\section*{Einstein--Brillouin--Keller quantisation of invariant tori}

A particle of mass $m$ with $f$ degrees of freedom has Cartesian coordinates $\mathbf q$, momenta $\mathbf p$ and the Hamiltonian
\begin{equation}
H=\frac{\mathbf p^2}{2m}+V(\mathbf q),
\end{equation}
with a smooth potential $V$. The region of motion may be bounded by hard walls. There the trajectories are reflected specularly, with nonzero normal momentum, and the wavefunction vanishes (Dirichlet condition). Spin is left out, and $\hat{\mathbf p}=-i\hbar\nabla$.

The system is taken to be integrable: there are $f$ functions $G_1=H,G_2,\dots,G_f$, conserved also at reflections, whose Poisson brackets
\begin{equation}
\{G_i,G_j\}=\partial_{\mathbf q}G_i\cdot\partial_{\mathbf p}G_j-\partial_{\mathbf p}G_i\cdot\partial_{\mathbf q}G_j
\end{equation}
vanish. We consider compact, connected level sets of these functions on which their gradients are linearly independent. Without walls, the Liouville--Arnold theorem states that such a set is an $f$-dimensional torus and that action--angle variables exist near it. With walls, we identify the phase-space points just before and just after a reflection, which joins the pieces of the level set along \emph{seams}, and we take it as a premise that the result is again a torus with action--angle variables. A \emph{sheet} is a part of the torus on which $\mathbf p$ is a smooth function of $\mathbf q$. Several sheets can lie over the same point $\mathbf q$.

\subsection*{Problem 1. The actions of a torus}

Show that $\oint\mathbf p\cdot d\mathbf q$ does not change when a closed curve is deformed within the torus. Express its value on an arbitrary closed curve by $f$ numbers.

\paragraph{Solution.}
The flow generated by $G_i$ has the phase-space velocity $v_i=(\partial_{\mathbf p}G_i,-\partial_{\mathbf q}G_i)$. It changes $G_j$ at the rate $\{G_j,G_i\}=0$, so $v_i$ is tangent to the torus. The $f$ vectors $v_i$ are independent and therefore span the tangent space. On any two of them the two-form $d(\mathbf p\cdot d\mathbf q)=\sum_l dp_l\wedge dq_l$ has the value
\begin{equation}\label{eq:lagr}
\sum_l(dp_l\wedge dq_l)(v_i,v_j)=-\{G_i,G_j\}=0 .
\end{equation}
An $f$-dimensional surface on which this form vanishes is called \emph{Lagrangian}. By Stokes' theorem, two closed curves that bound a strip of the torus give the same integral. A seam across the strip adds nothing, because along it $d\mathbf q$ is tangent to the wall and the tangential momentum is the same before and after reflection.

Let $C_k$ be the cycle along which the angle $\theta_k$ increases by $2\pi$ while the other angles stay fixed. The actions are
\begin{equation}\label{eq:action}
I_k=\frac1{2\pi}\oint_{C_k}\mathbf p\cdot d\mathbf q,\qquad k=1,\dots,f .
\end{equation}
A closed curve that winds $r_k$ times in the angle $\theta_k$ can be deformed into $\sum_k r_kC_k$, and its integral is $2\pi\sum_k r_kI_k$. A set of $f$ cycles that generates all closed curves in this way, with integer coefficients, is a \emph{basis}.

It also follows that $S(\mathbf q,\mathbf I)=\int\mathbf p\cdot d\mathbf q$, taken along the torus from a reference point, is locally independent of the path and has $\nabla S=\mathbf p$ on each sheet. It generates the transformation to action--angle variables:
\begin{equation}\label{eq:angles}
\boldsymbol\theta=\frac{\partial S}{\partial\mathbf I},\qquad H=H(\mathbf I),\qquad \dot{\boldsymbol\theta}=\boldsymbol\omega=\frac{\partial H}{\partial\mathbf I}.
\end{equation}

\subsection*{Problem 2. The wave on one sheet}

Insert $\psi=Ae^{iS/\hbar}$, with real $A$ and $S$, into the Schr\"odinger equation. Solve the conditions of order $\hbar^0$ and $\hbar^1$ on a sheet of the torus.

\paragraph{Solution.}
Differentiating twice gives
\begin{equation}\label{eq:wkb}
\begin{split}
e^{-iS/\hbar}(\hat H-E)\psi={}&\Bigl[\frac{(\nabla S)^2}{2m}+V-E\Bigr]A\\
&-\frac{i\hbar}{2m}\bigl(2\nabla A\cdot\nabla S+A\nabla^2S\bigr)-\frac{\hbar^2}{2m}\nabla^2A .
\end{split}
\end{equation}
The semiclassical approximation consists in making the first two terms vanish and dropping the third. Its premise is that $A$ varies slowly over a wavelength.

The first term gives the Hamilton--Jacobi equation. The function $S$ of Problem 1 solves it with $E=H(\mathbf I)$. The second term, multiplied by $A$, gives the continuity equation
\begin{equation}\label{eq:cont}
\nabla\cdot\Bigl(A^2\,\frac{\nabla S}{m}\Bigr)=0
\end{equation}
for a stationary density $A^2$ that moves with the classical velocity. By Eq.~\eqref{eq:angles} the motion is a uniform translation of the angles, so an ensemble spread uniformly in $\boldsymbol\theta$ is stationary. Its density in $\mathbf q$ on one sheet is a Jacobian, and we choose this solution of Eq.~\eqref{eq:cont}:
\begin{equation}\label{eq:amp}
A^2=\Bigl|\det\frac{\partial\boldsymbol\theta}{\partial\mathbf q}\Bigr|=\Bigl|\det\frac{\partial^2S}{\partial\mathbf q\,\partial\mathbf I}\Bigr| .
\end{equation}
The positive root $A$ is fixed by the point of the torus, whatever path leads to it. The semiclassical wavefunction is the sum over the sheets $j$ above $\mathbf q$,
\begin{equation}\label{eq:sum}
\psi(\mathbf q)=\sum_j c_jA_j(\mathbf q)\,e^{iS_j(\mathbf q)/\hbar},
\end{equation}
with constants $c_j$ and with $S$ continued from sheet to sheet as the integral of $\mathbf p\cdot d\mathbf q$. A sheet ends either at a wall or at a \emph{caustic}, where $\det(\partial\mathbf q/\partial\boldsymbol\theta)=0$ and $A$ diverges. The ratios of the $c_j$ have to be found at these two kinds of boundary.

\subsection*{Problem 3. The phase at a fold}

At a simple fold caustic, two sheets join smoothly and one tangent direction of the torus has $\delta\mathbf q=0$. (a) Find the ratio of their coefficients. (b) Find the sign of the phase change along a trajectory. (c) Check the result for the one-dimensional potential $V=Fx$ with $F>0$.

\paragraph{Solution.}
(a) At a point of the fold, take the $x$ axis normal to the caustic and call the other coordinates $\mathbf y$. For the tangent vector with $\delta\mathbf q=0$, Eq.~\eqref{eq:lagr} gives $\delta\mathbf p\cdot\delta\mathbf q'=0$ for every displacement $\delta\mathbf q'$ along the caustic. Its $\delta\mathbf p$ therefore points along $x$, and $(p_x,\mathbf y)$ are regular coordinates on the torus near this point. Write
\begin{equation}
x=X(p_x,\mathbf y),\qquad \sigma=\frac{\partial X}{\partial p_x}.
\end{equation}
The slope $\sigma$ vanishes on the fold. For a simple fold $\partial\sigma/\partial p_x\neq0$, so $\sigma$ has opposite signs on the two sheets.

Following Maslov's construction, we form the semiclassical wave in the variables $(p_x,\mathbf y)$ and return to $x$ by a Fourier transform. The phase function is $\tilde S=S-Xp_x$, with $\partial\tilde S/\partial p_x=-X$, and the amplitude is $B=|\det\partial\boldsymbol\theta/\partial(p_x,\mathbf y)|^{1/2}$. Both are smooth at the fold, and
\begin{equation}
\psi(x,\mathbf y)=\frac1{\sqrt{2\pi\hbar}}\int B\,e^{i(\tilde S+xp_x)/\hbar}\,dp_x .
\end{equation}
The exponent is stationary where $X(p_x,\mathbf y)=x$, that is, once on each sheet. There $\tilde S+xp_x$ has the value $S$ and the second derivative $-\sigma$. For $\hbar\to0$ at a fixed point off the caustic, the method of stationary phase gives
\begin{equation}
\psi\simeq\sum_{j=1,2}\frac{B_j}{|\sigma_j|^{1/2}}\exp\Bigl(\frac{iS_j}{\hbar}-\frac{i\pi}{4}\,\mathrm{sgn}\,\sigma_j\Bigr).
\end{equation}
By the chain rule $B/|\sigma|^{1/2}=A$, so this is of the form \eqref{eq:sum}. On passing from the sheet with $\sigma<0$ to the sheet with $\sigma>0$, the coefficient changes according to
\begin{equation}\label{eq:fold}
c_{\rm after}=e^{-i\pi/2}\,c_{\rm before}.
\end{equation}
We count such a passage as $+1$ and the reverse passage as $-1$.

(b) Let a trajectory cross the fold at $t=0$, and let the flow carry along the tangent vector that has $\delta\mathbf q=0$ at that instant. From $\delta\dot{\mathbf q}=\delta\mathbf p/m$ we get $\delta x=t\,\delta p_x/m+O(t^2)$ and $\delta\mathbf y=O(t^2)$. The vector stays tangent to the torus, so $\delta x=\sigma\,\delta p_x+\partial_{\mathbf y}X\cdot\delta\mathbf y$. Hence
\begin{equation}
\sigma=\frac{t}{m}+O(t^2).
\end{equation}
The slope goes from negative to positive, and a fold crossed in the direction of the motion counts $+1$.

(c) The turning point is $x_0=E/F$. With $\ell=(\hbar^2/2mF)^{1/3}$ and $z=(x_0-x)/\ell$, the Schr\"odinger equation becomes $\psi_{zz}+z\psi=0$. The solution that decays for $x>x_0$ is $\mathrm{Ai}(-z)$, and for large positive $z$
\begin{equation}\label{eq:airy}
\mathrm{Ai}(-z)\simeq\frac{\cos(w-\pi/4)}{\sqrt\pi\,z^{1/4}},\qquad
w=\frac23z^{3/2}=\frac1\hbar\int_x^{x_0}|p|\,dx' .
\end{equation}
Measured from the turning point, $S/\hbar$ is $-w$ on the incoming sheet and $+w$ on the outgoing one. The cosine is proportional to $e^{i\pi/4}e^{-iw}+e^{-i\pi/4}e^{iw}$. The ratio of outgoing to incoming coefficient is $e^{-i\pi/2}$, in agreement with Eq.~\eqref{eq:fold}.

\subsection*{Problem 4. The phase at a Dirichlet wall}

Find the ratio of the coefficients of the two sheets that meet in a seam.

\paragraph{Solution.}
The function $S$ is continued across the seam, so $S_{\rm in}=S_{\rm out}$ on the wall. This holds along the whole seam because the tangential components of $\nabla S$ agree. The stationary ensemble of Problem 2 carries as much flux out of the seam as into it:
\begin{equation}
A_{\rm in}^2\,|p_\perp|=A_{\rm out}^2\,|p_\perp| .
\end{equation}
The normal momentum has the same nonzero magnitude $|p_\perp|$ on both sheets, so the amplitudes are equal. On the wall the two waves add up to $(c_{\rm in}+c_{\rm out})Ae^{iS/\hbar}$, and the Dirichlet condition requires
\begin{equation}\label{eq:wall}
c_{\rm out}=-c_{\rm in}=e^{-i\pi}\,c_{\rm in}.
\end{equation}
In units of the phase $-\pi/2$ of a fold, a wall counts $+2$ when its seam is crossed in the direction of the motion and $-2$ in the opposite direction. Since $e^{-i\pi}=e^{i\pi}$, this choice of sign is a convention, which we keep throughout.

\subsection*{Problem 5. The quantisation conditions}

Find the tori on which the wavefunction \eqref{eq:sum} is single-valued, and their energies. Assume that the basis cycles can be drawn so that they meet caustics transversally at simple folds and avoid corners of the walls.

\paragraph{Solution.}
For a closed curve $C$ on the torus define the index
\begin{equation}\label{eq:mu}
\mu(C)=N_{\rm fold}+2N_{\rm wall},
\end{equation}
where $N_{\rm fold}$ and $N_{\rm wall}$ count the crossings with the signs fixed in Problems 3 and 4. This Maslov index is an intersection number of $C$ with the oriented folds and seams. By the Maslov--Arnold theorem it is unchanged when $C$ is deformed, and it is additive when curves are joined. Write $\mu_k=\mu(C_k)$.

Follow one term of Eq.~\eqref{eq:sum} once around $C_k$. The amplitude returns to its value and $S$ increases by $2\pi I_k$. By Eqs.~\eqref{eq:fold} and \eqref{eq:wall} the coefficient is multiplied by $e^{-i\pi\mu_k/2}$. The term thus acquires the factor
\begin{equation}\label{eq:factor}
\exp\Bigl[i\Bigl(\frac{2\pi I_k}{\hbar}-\frac{\pi\mu_k}{2}\Bigr)\Bigr].
\end{equation}
Different sheets over the same point have different momenta, so their waves are linearly independent, and a change in one cannot be made up by the others. Each term must return to itself, and the phase in Eq.~\eqref{eq:factor} must be $2\pi n_k$ with an integer $n_k$. This gives the Einstein--Brillouin--Keller (EBK) conditions and energies,
\begin{equation}\label{eq:ebk}
I_k=\frac1{2\pi}\oint_{C_k}\mathbf p\cdot d\mathbf q=\hbar\Bigl(n_k+\frac{\mu_k}{4}\Bigr),\qquad k=1,\dots,f,
\end{equation}
\begin{equation}\label{eq:energy}
E_{\mathbf n}=H(\mathbf I)\Big|_{\mathbf I=\hbar(\mathbf n+\boldsymbol\mu/4)} .
\end{equation}
The $f$ conditions are also sufficient. Both the action integral and the index are additive, so on a curve $\sum_kr_kC_k$ the phase is $2\pi\sum_kr_kn_k$, a multiple of $2\pi$.

The vector $\mathbf n$ runs over those integer vectors for which a torus with the actions \eqref{eq:ebk} and the indices $\boldsymbol\mu$ exists. The opposite sign convention for walls would change $\mu_k$ by a multiple of 4, which shifts the label $n_k$ and selects the same tori. The premises of the result are integrability, simple folds, Dirichlet walls met at nonzero normal momentum, and the omission of the last term of Eq.~\eqref{eq:wkb}.

\subsection*{Problem 6. A change of cycles}

Let $C'_k=\sum_lU_{kl}C_l$ with an integer matrix $U$. Show that the spectrum is unchanged if $U$ is unimodular, $\det U=\pm1$. What happens if $|\det U|>1$?

\paragraph{Solution.}
Additivity gives $\mathbf I'=U\mathbf I$ and $\boldsymbol\mu'=U\boldsymbol\mu$. Therefore
\begin{equation}\label{eq:trans}
\mathbf n'\equiv\frac{\mathbf I'}{\hbar}-\frac{\boldsymbol\mu'}{4}=U\Bigl(\frac{\mathbf I}{\hbar}-\frac{\boldsymbol\mu}{4}\Bigr)=U\mathbf n .
\end{equation}
An integer $\mathbf n$ gives an integer $\mathbf n'$. If $\det U=\pm1$, Cramer's rule shows that $U^{-1}$ is an integer matrix too, so the converse holds. The two sets of conditions then select the same tori. The energy belongs to the torus, so the Hamiltonian in the new actions is $H'(\mathbf I')=H(U^{-1}\mathbf I')$, and
\begin{equation}
E'_{\mathbf n'}=H\bigl(\hbar U^{-1}(\mathbf n'+\boldsymbol\mu'/4)\bigr)=H\bigl(\hbar(\mathbf n+\boldsymbol\mu/4)\bigr)=E_{\mathbf n}.
\end{equation}
The energies and their multiplicities are the same. The allowed labels are the image under $U$ of the old ones.

If $|\det U|>1$, the new cycles are independent but do not form a basis. The determinant of $U^{-1}$ is not an integer, so $U^{-1}$ has a non-integer entry, and some integer $\mathbf n'$ give a non-integer $\mathbf n$. A torus with such a label passes the test on the $C'_k$, although its wave is not single-valued on one of the $C_k$. Equation~\eqref{eq:ebk} must therefore be imposed on a basis.

\subsection*{Problem 7. Folds and a wall together}

In a model of a gated two-dimensional channel, an electron is pressed against a hard edge at $x=0$ by a constant force and is confined parabolically along the edge:
\begin{equation}
V=Fx+\tfrac12m\Omega^2y^2,\qquad x>0 .
\end{equation}
Find the EBK levels and compare them with the eigenvalues of the Schr\"odinger equation.

\paragraph{Solution.}
The energies $E_x$ and $E_y$ of the two motions are conserved separately. As a basis take one period of the $x$ motion at fixed $(y,p_y)$ and one period of the $y$ motion at fixed $(x,p_x)$. The first cycle meets one wall and one fold, so $\mu_x=3$. The second meets two folds, at $y=\pm y_0$ with $y_0=(2E_y/m\Omega^2)^{1/2}$, so $\mu_y=2$. The actions are
\begin{equation}
I_x=\frac1\pi\int_0^{E_x/F}\sqrt{2m(E_x-Fx)}\,dx=\frac{2\sqrt{2m}}{3\pi F}\,E_x^{3/2},
\end{equation}
\begin{equation}
I_y=\frac1\pi\int_{-y_0}^{y_0}\sqrt{2mE_y-m^2\Omega^2y^2}\,dy=\frac{E_y}{\Omega}.
\end{equation}
Both are positive, so $n_x,n_y=0,1,2,\dots$ With $\varepsilon=F\ell=(\hbar^2F^2/2m)^{1/3}$, Eq.~\eqref{eq:energy} gives
\begin{equation}
E=\varepsilon\,\zeta_{n_x}+\hbar\Omega\bigl(n_y+\tfrac12\bigr),\qquad
\zeta_n=\Bigl[\frac{3\pi}{2}\Bigl(n+\frac34\Bigr)\Bigr]^{2/3}.
\end{equation}
The second term of $E$ is the quantum spectrum of the harmonic oscillator. For the $x$ motion the decaying solution is $\mathrm{Ai}(x/\ell-E_x/\varepsilon)$. It vanishes at the wall if $E_x=\varepsilon z_n$, where $\mathrm{Ai}(-z_n)=0$ and the zeros are numbered from $n=0$. The first three values compare as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\zeta_n$ (EBK) & $z_n$ & $(z_n-\zeta_n)/z_n$ in \% \\
\hline
0 & 2.320 & 2.338 & 0.76 \\
1 & 4.082 & 4.088 & 0.15 \\
2 & 5.517 & 5.521 & 0.062 \\
\hline
\end{tabular}
\end{center}

The relative error is below one per cent for the lowest level and decreases through the table. The $\zeta_n$ are the zeros of the asymptotic form \eqref{eq:airy}, whose cosine vanishes at $w=\pi(n+3/4)$.

\subsection*{Problem 8. The rectangle}

A particle moves with $V=0$ in the rectangle $0<x<a$, $0<y<b$, which has Dirichlet walls. (a) Construct the tori and quantise them. (b) Construct the wavefunctions. (c) Repeat the quantisation with the cycles $(C_x+C_y,\,C_y)$ and with $(C_x+C_y,\,C_x-C_y)$.

\paragraph{Solution.}
(a) The quantities $p_x^2$ and $p_y^2$ are conserved. For $P_x=|p_x|>0$ and $P_y=|p_y|>0$, the level set consists of four copies of the rectangle with the momenta $(\pm P_x,\pm P_y)$. Set $\theta_x=\pi x/a$ where $p_x>0$ and $\theta_x=2\pi-\pi x/a$ where $p_x<0$, and define $\theta_y$ likewise with $b$. These angles are continuous modulo $2\pi$ at the seams and advance uniformly in time, so the four sheets form a torus.

The cycle $C_x$ runs from $x=0$ to $x=a$ and back at fixed $y$ and $p_y$, and $C_y$ is its counterpart in $y$. Equation~\eqref{eq:action} gives
\begin{equation}
I_x=\frac{aP_x}{\pi},\qquad I_y=\frac{bP_y}{\pi},\qquad
H=\frac{\pi^2}{2m}\Bigl(\frac{I_x^2}{a^2}+\frac{I_y^2}{b^2}\Bigr).
\end{equation}
By Eq.~\eqref{eq:amp}, $A^2=\pi^2/ab$ is constant, and there is no caustic. Each cycle meets two walls, so $\mu_x=\mu_y=4$. The conditions are $I_x=\hbar(n_x+1)$ and $I_y=\hbar(n_y+1)$, and positive actions require $n_x,n_y\ge0$. With $N_x=n_x+1$ and $N_y=n_y+1$,
\begin{equation}\label{eq:box}
E=\frac{\pi^2\hbar^2}{2m}\Bigl(\frac{N_x^2}{a^2}+\frac{N_y^2}{b^2}\Bigr),\qquad N_x,N_y=1,2,\dots
\end{equation}

(b) Put $k_x=P_x/\hbar=\pi N_x/a$ and $k_y=P_y/\hbar=\pi N_y/b$. Start on the sheet $(P_x,P_y)$ and reach the others through the walls $x=0$ and $y=0$, each of which supplies a factor $-1$. The sum \eqref{eq:sum} is then proportional to
\begin{equation}
\begin{split}
&e^{i(k_xx+k_yy)}-e^{i(-k_xx+k_yy)}-e^{i(k_xx-k_yy)}+e^{-i(k_xx+k_yy)}\\
&\qquad=-4\sin k_xx\,\sin k_yy .
\end{split}
\end{equation}
This function vanishes on all four walls. Since $A$ is constant, the term dropped from Eq.~\eqref{eq:wkb} is zero, and the function solves the Schr\"odinger equation. The products of sines are complete on the rectangle by Fourier's theorem, so Eq.~\eqref{eq:box} is the exact and complete spectrum of this problem.

(c) The two choices correspond to
\begin{equation}
U=\begin{pmatrix}1&1\\0&1\end{pmatrix},\qquad W=\begin{pmatrix}1&1\\1&-1\end{pmatrix}.
\end{equation}
The first has $\det U=1$ and $\boldsymbol\mu'=(8,4)$, so $I'_1=\hbar(n'_1+2)$ and $I'_2=\hbar(n'_2+1)$. Then
\begin{equation}
I_x=I'_1-I'_2=\hbar(n'_1-n'_2+1),\qquad I_y=\hbar(n'_2+1).
\end{equation}
The allowed labels are $n'_1\ge n'_2\ge0$, and they reproduce each level of Eq.~\eqref{eq:box} once.

The second has $\det W=-2$ and $\boldsymbol\mu'=(8,0)$. Its conditions are $I_x+I_y=\hbar(n'_1+2)$ and $I_x-I_y=\hbar n'_2$. The integers $n'_1=-1$, $n'_2=0$ satisfy them with the positive actions $I_x=I_y=\hbar/2$. This torus has one quarter of the ground-state energy and is therefore spurious. On $C_x$ its factor \eqref{eq:factor} is $-1$.

\subsection*{Problem 9. A rectangular vacancy island on Ag(111)}

A vacancy island is a patch of a surface from which the top atomic layer is missing. Take a rectangular island on Ag(111) with sides $a=12$~nm and $b=8$~nm, and describe it by the following model. Independent electrons move in the plane of its floor, in a constant potential and an isotropic parabolic band, and the bounding steps act as Dirichlet walls. The effective mass is assumed to be $m=0.4\,m_e$, where $m_e$ is the electron mass. The Fermi level is fixed at an assumed $E_F=60$~meV above the band bottom, from which all energies are measured. The results are those of this model.

(a) Find the five lowest levels and the number of orbitals below $E_F$. (b) Find pairs of distinct quantised tori with equal energy. (c) At fixed $a/b$, find the size below which no level lies under $E_F$. (d) Find how the count in (a) would change if the steps were given the index of folds.

\paragraph{Solution.}
(a) The tori are those of Problem 8, with $\mu_x=\mu_y=4$. Since $a/b=3/2$, Eq.~\eqref{eq:box} becomes
\begin{equation}\label{eq:island}
E=\varepsilon_0K,\qquad K=4N_x^2+9N_y^2,\qquad
\varepsilon_0=\frac{\pi^2\hbar^2}{8ma^2}=1.63\ \mathrm{meV}.
\end{equation}
The five lowest levels are listed below.

\begin{center}
\begin{tabular}{ccccc}
\hline
$(n_x,n_y)$ & $(I_x,I_y)/\hbar$ & $K$ & $E$ in meV & $E-E_F$ in meV \\
\hline
$(0,0)$ & $(1,1)$ & 13 & 21.2 & $-38.8$ \\
$(1,0)$ & $(2,1)$ & 25 & 40.8 & $-19.2$ \\
$(0,1)$ & $(1,2)$ & 40 & 65.3 & $5.3$ \\
$(2,0)$ & $(3,1)$ & 45 & 73.4 & $13.4$ \\
$(1,1)$ & $(2,2)$ & 52 & 84.9 & $24.9$ \\
\hline
\end{tabular}
\end{center}

The energy increases with each action. Any other torus therefore lies at least as high as one of $(N_x,N_y)=(3,2)$, $(4,1)$ and $(1,3)$. The lowest of these is $(3,2)$, at 117.5~meV, so the table omits no lower level. Two orbitals lie below $E_F$.

(b) For positive integers $r\neq s$, the tori $(N_x,N_y)=(3r,2s)$ and $(3s,2r)$ both have $K=36(r^2+s^2)$. They differ by the exchange of $P_x$ and $P_y$. For $r=1$ and $s=2$ they are $(3,4)$ and $(6,2)$, with the common energy 294~meV. A unimodular change of cycles gives them new labels, which remain distinct, and so preserves this degeneracy.

(c) The lowest level is $13\pi^2\hbar^2/8ma^2$, and it rises as the island shrinks. It reaches $E_F$ at
\begin{equation}
a_c=\pi\hbar\sqrt{\frac{13}{8mE_F}}=7.14\ \mathrm{nm},\qquad
b_c=\frac23a_c=4.76\ \mathrm{nm}.
\end{equation}
A smaller model island of the same shape has no level below $E_F$.

The rise of the levels as the island shrinks is plotted for the five labels of part (a), at fixed $a/b=3/2$ and $m=0.4\,m_e$. Each level is proportional to $1/a^2$, so they pass through $E_F=60$~meV one after another. Two are still below it at $a=12$~nm, and the last of them crosses it at $a_c=7.14$~nm.

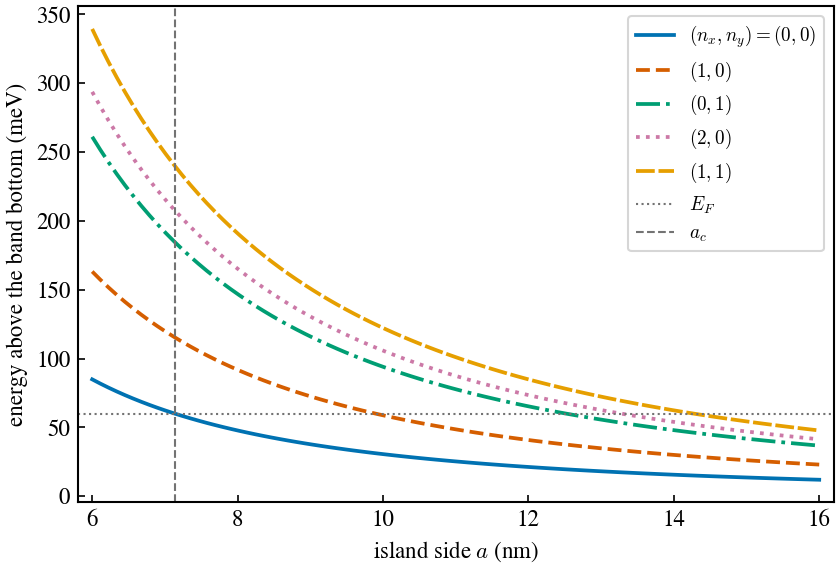

(d) Counting 1 instead of 2 at each step would give $\mu_x=\mu_y=2$ and replace $N_x$ and $N_y$ in Eq.~\eqref{eq:island} by $n_x+\tfrac12$ and $n_y+\tfrac12$. The lowest level would fall to one quarter of its value, 5.30~meV. The labels $(n_x,n_y)=(0,0)$, $(1,0)$, $(0,1)$, $(2,0)$ and $(1,1)$ would all lie below $E_F$, the highest of them at 47.7~meV. The next candidates, $(2,1)$, $(3,0)$ and $(0,2)$, would lie above $E_F$, the lowest of them at 73.9~meV. The fold index would thus put five orbitals below the Fermi level. The wall index, which by Problem 8 reproduces the Schr\"odinger spectrum of the model island, puts two there, at 38.8~meV and 19.2~meV below $E_F$.